Force sensitivity and single-spin frequency shift in magnetic resonance force microscopy

1. The model and its conventions

I describe one flexural mode of a membrane by the displacement x at the point where the spin force acts. The mode shape is scaled to 1 at that point, so the effective mass m is the integral of mass per area times the squared mode shape. The spring constant is k = mω₀², with ω₀ = 2πf₀. Damping is linear, with coefficient Γ = mω₀/Q. The equation of motion is

m x″ + Γ x′ + k x = F_th(t) + F_s(t) + F_d(t),   (1)

where F_th is the thermal force, F_s the spin force and F_d an external drive.

My premises for the noise are these. F_th is white and Gaussian, the mode is in equilibrium with a bath at temperature T when F_s = F_d = 0, and k_BT ≫ ħω₀, so classical equipartition holds. The readout of x adds no noise. All spectral densities are one-sided: a variance is the integral of S(f) over positive f.

For the spin I take a moment of projection ±μ on its quantisation axis. The static field at the spin is B_z(x), and G = ∂B_z/∂x is constant over the range of motion. I choose the direction of x so that G > 0. It doesn't matter whether the spin or the gradient magnet rides on the membrane, because x is the coordinate on which the interaction energy depends.

2. Thermal force noise

With F_s = F_d = 0, equation (1) gives the response x = χF with

|χ|² = 1/[(k − mω²)² + Γ²ω²].

The thermal variance is therefore

⟨x²⟩ = S_F ∫₀^∞ |χ|² dω/(2π).

I set u = ω/ω₀ and use k = mω₀² and Γ = k/(ω₀Q):

⟨x²⟩ = S_F ω₀ J/(2πk²),   J = ∫₀^∞ du/[(1 − u²)² + u²/Q²].   (2)

To find J, I substitute u → 1/u. The integrand becomes u²/[(1 − u²)² + u²/Q²], over the same range. Half the sum of the two forms is

J = ½ ∫₀^∞ (1 + u²) du/[(1 − u²)² + u²/Q²].

Dividing numerator and denominator by u² and setting w = u − 1/u, with dw = (1 + 1/u²)du, I obtain

J = ½ ∫₋∞^∞ dw/(w² + 1/Q²) = πQ/2.

Equation (2) then reads ⟨x²⟩ = S_F ω₀Q/(4k²). Equipartition demands ½k⟨x²⟩ = ½k_BT, that is ⟨x²⟩ = k_BT/k. Equating the two gives

S_F = 4k_BT k/(ω₀Q) = 4k_BT Γ.   (3)

The second form shows what the resonator must provide at a given temperature: a small Γ = mω₀/Q. 

3. Minimum moment in direct force detection

A moment component μ_z exerts the force Gμ_z on the coordinate x. Suppose μ_z oscillates at f₀ with root-mean-square value μ_rms. The signal force is Gμ_rms (rms), and the thermal force in a pass band of width Δf around f₀ is √(S_FΔf) (rms, both quadratures counted). Dividing the measured displacement by χ refers signal and noise to the same input, so the resonance curve cancels from their ratio. Setting the ratio to 1 gives

μ_rms,min = √(S_FΔf)/G.   (4)

For a moment switched abruptly between +μ and −μ at f₀, the fundamental has amplitude 4μ/π and rms value 2√2 μ/π. The smallest full moment is then

μ_min = [π/(2√2)] √(S_FΔf)/G.   (5)

Equations (4) and (5) differ because the first refers to the rms oscillating component and the second to the full moment that is inverted.

4. The spin locked to the moving membrane

Now I let the membrane itself invert the spin. A drive keeps it oscillating as x = X cos ψ, where X is the peak displacement. A uniform microwave field of amplitude B₁ rotates about z in the sense of the spin precession at angular frequency ω_mw. I tune it to resonance at x = 0: B_z(0) = ω_mw/|γ|, with γ the gyromagnetic ratio.

In the frame rotating with B₁, the z field is reduced by ω_mw/|γ|. What remains is the effective field

B_eff = (B₁, 0, Gx),   |B_eff| = √(B₁² + G²x²).

Its angle from the B₁ axis is θ_B = arctan(Gx/B₁), and

dθ_B/dt = G B₁ x′/(B₁² + G²x²).

The spin precesses about B_eff at the rate |γ||B_eff|. The ratio of turning rate to precession rate is largest at x = 0, where |x′| = ω₀X is greatest and |B_eff| = B₁ is smallest. The inverse of this largest ratio is

A = |γ|B₁²/(ω₀GX).   (6)

I take A ≫ 1 and neglect relaxation during the measurement. By the adiabatic theorem the spin then keeps its projection sμ on B_eff, with s = +1 (parallel) or s = −1 (antiparallel). Its z component is

μ_z = sμ Gx/√(B₁² + G²x²).

The transverse components rotate at ω_mw in the laboratory frame. Their force in the static gradient averages to zero over a microwave period, and a uniform B₁ exerts no force. This leaves

F_s = Gμ_z = sGμ cos ψ/√(cos²ψ + ε²),   ε = B₁/(GX).   (7)

The spin force thus has the period of the motion, and it is in phase with x for s = +1.

5. From force to frequency shift

I need the effect of a weak force on the phase of the oscillation. I write

x = X cos ψ,   x′ = −ω₀X sin ψ,   ψ = ω₀t + φ,

with X and φ allowed to vary. Consistency of the first two expressions requires

X′ cos ψ − Xφ′ sin ψ = 0.

Let F be the sum of all forces other than −kx, damping included. Newton's law gives

−ω₀X′ sin ψ − ω₀Xφ′ cos ψ = F/m.

I multiply the first relation by ω₀ sin ψ and the second by cos ψ, then add them. The X′ terms cancel, which leaves −ω₀Xφ′ = (F/m) cos ψ, hence

φ′ = −F cos ψ/(mω₀X).   (8)

The damping force −Γx′ is proportional to sin ψ. I choose the drive proportional to sin ψ as well, with its size regulated to hold X constant. Their products with cos ψ average to zero over a cycle, so neither shifts the frequency.

For a force with component F_c cos ψ, the cycle average of (8) is φ′ = −F_c/(2mω₀X). Since mω₀ = k/ω₀ and δf = φ′/(2π),

δf = −f₀F_c/(2kX).   (9)

This holds to first order in the force. A force in phase with x opposes the spring and lowers the frequency.

The in-phase Fourier component of (7) is

F_c = (1/π)∫₀^{2π} F_s cos ψ dψ = (4/π)sGμ h(ε),

h(ε) = ∫₀^{π/2} cos²ψ dψ/√(cos²ψ + ε²).   (10)

To evaluate h, I write cos²ψ = (cos²ψ + ε²) − ε² and cos²ψ + ε² = (1 + ε²)(1 − M sin²ψ), with M = 1/(1 + ε²). Then

h(ε) = √(1 + ε²) E(M) − [ε²/√(1 + ε²)] K(M),   (11)

where K and E are the complete elliptic integrals of the first and second kind with parameter M, the factor multiplying sin²ψ under the root.

Putting F_c into (9) gives the single-spin signal:

δf = −s · 2f₀Gμ h(ε)/(πkX).   (12)

For ε → 0 the integrand in (10) tends to cos ψ, so h → 1 and

|δf| = 2f₀Gμ/(πkX).   (13)

At finite ε the integrand is smaller than cos ψ, so h < 1: the spin needs part of the swing to turn over. The two spin states differ in frequency by 2|δf|.

6. A check through the energy

I can obtain (12) without averaging a force. With damping and drive removed, (7) follows from the potential

U = ½kx² − sμ√(B₁² + G²x²).

Let q = x/X and λ = Gμ/(kX). Energy conservation from the turning point q = 1 gives

q′² = ω₀²{1 − q² − 2sλ[√(1 + ε²) − √(q² + ε²)]}.

The bracket equals (1 − q²)/D, with D = √(1 + ε²) + √(q² + ε²). Setting q = sin θ, I find the quarter period

T_p/4 = (1/ω₀)∫₀^{π/2} dθ/√(1 − 2sλ/D).

To first order in λ this yields

f/f₀ = 1 − (2/π)sλ ∫₀^{π/2} dθ/D.

The last integral is h. Indeed 1/D = [√(1 + ε²) − √(sin²θ + ε²)]/cos²θ, and I integrate by parts with tan θ as the integral of 1/cos²θ. The boundary term vanishes at both ends, which leaves

∫₀^{π/2} sin²θ dθ/√(sin²θ + ε²) = h(ε),

after the substitution θ = π/2 − ψ in (10). The energy argument therefore reproduces (12), including its sign.

7. Thermal limit of the frequency measurement

The thermal force also shifts the phase. By (8), its frequency fluctuation is −f₀a/(2kX), where a is the slowly varying part of 2F_th cos ψ. To first order in the noise I use the unperturbed phase in cos ψ.

White noise of one-sided density S_F has the correlation function (S_F/2)δ(t − t′). Multiplication by 2cos ψ multiplies this by 4cos²ψ, whose cycle average is 2. Hence a has the one-sided density 2S_F, and

S_δf = [f₀/(2kX)]² · 2S_F = f₀²S_F/(2k²X²).

If the frequency record is filtered to a noise bandwidth b ≪ f₀, counted from zero frequency, its rms thermal noise is

σ_f = [f₀/(kX)] √(S_F b/2).   (14)

Setting |δf| from (12) equal to σ_f, I find

μ_min = [π/(2√2 h)] √(S_F b)/G.   (15)

The peak displacement and spring constant cancel between signal and noise, apart from the dependence of h on X and of S_F on k. At h = 1, equation (15) equals (5) with Δf = b. The bandwidths have different definitions: Δf is the full pass band around f₀, whereas b belongs to the demodulated frequency record.

8. Numerical illustration: a Si₃N₄ membrane model

I consider a model Si₃N₄ membrane with Q = 10⁷ at T = 4 K and a bandwidth Δf = b = 1 Hz. I assume the following parameters:

effective mass m = 10⁻¹² kg
mode frequency f₀ = 100 kHz
field gradient G = 10⁶ T/m
peak displacement X = 10 nm
microwave amplitude B₁ = 1 mT
electron spin 1/2 with g = 2, so μ = μ_B and |γ| = 2μ_B/ħ

The spring constant is k = mω₀² = 0.395 N/m. Equation (3) gives S_F = 1.39 × 10⁻³⁵ N²/Hz, so the rms thermal force in the chosen band is 3.73 × 10⁻¹⁸ N. The force scale of one spin is Gμ_B = 9.27 × 10⁻¹⁸ N. Equation (4) gives μ_rms,min = 0.402 μ_B.

For the locked spin, ε = 0.100 and h = 0.984. The adiabaticity parameter (6) is A = 28.0, above 10. The frequency shift (12) has magnitude

|δf| = 1.47 × 10⁻⁴ Hz,

and the thermal frequency noise (14) is

σ_f = 6.67 × 10⁻⁵ Hz.

Their ratio is 2.21. Equivalently, (15) gives μ_min = 0.453 μ_B, which is below one Bohr magneton. In this model the thermal noise therefore permits detection of a single electron spin at unit signal-to-noise ratio within the stated bandwidth, provided s stays fixed during the measurement. The shift is smaller than the resonance width f₀/Q = 0.0100 Hz, yet it exceeds σ_f: the limit is set by the phase noise of the driven motion.

The spin signal levels off at small peak displacement while the thermal noise keeps rising, so the two curves cross below X = B₁/G. They show |δf| from (12) and σ_f from (14) against X, with B₁ = 1 mT, G = 10⁶ T/m and the other parameters of the model held fixed. Well above B₁/G both fall nearly as 1/X, and a larger swing then hardly improves their ratio.

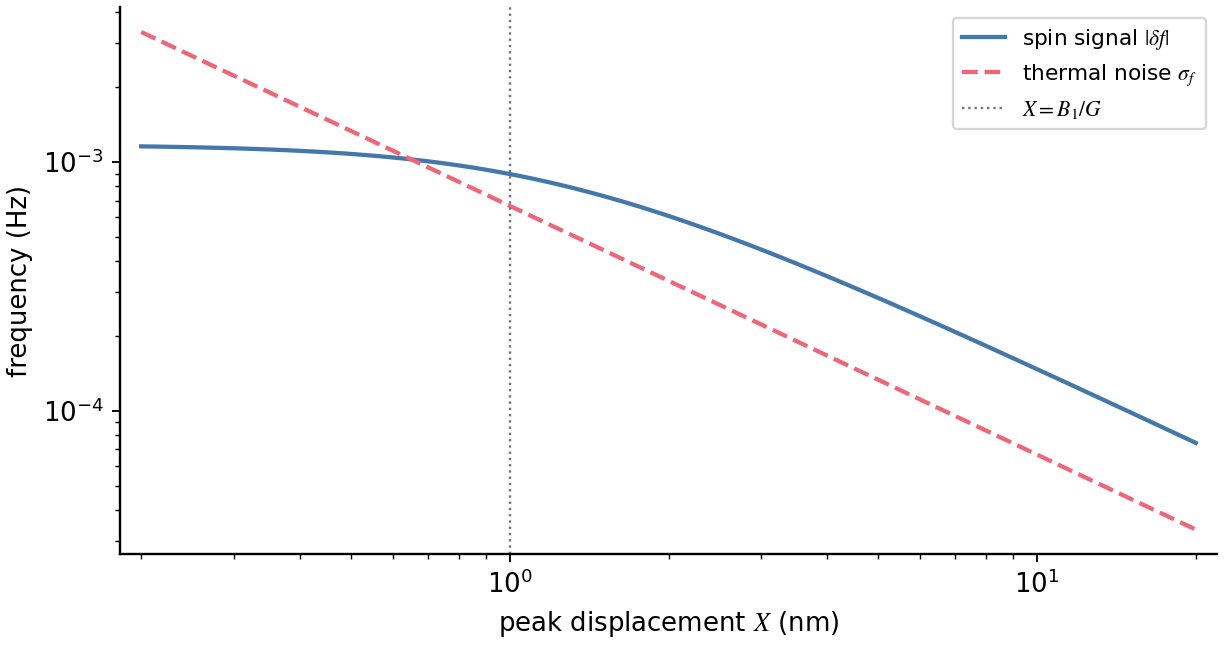

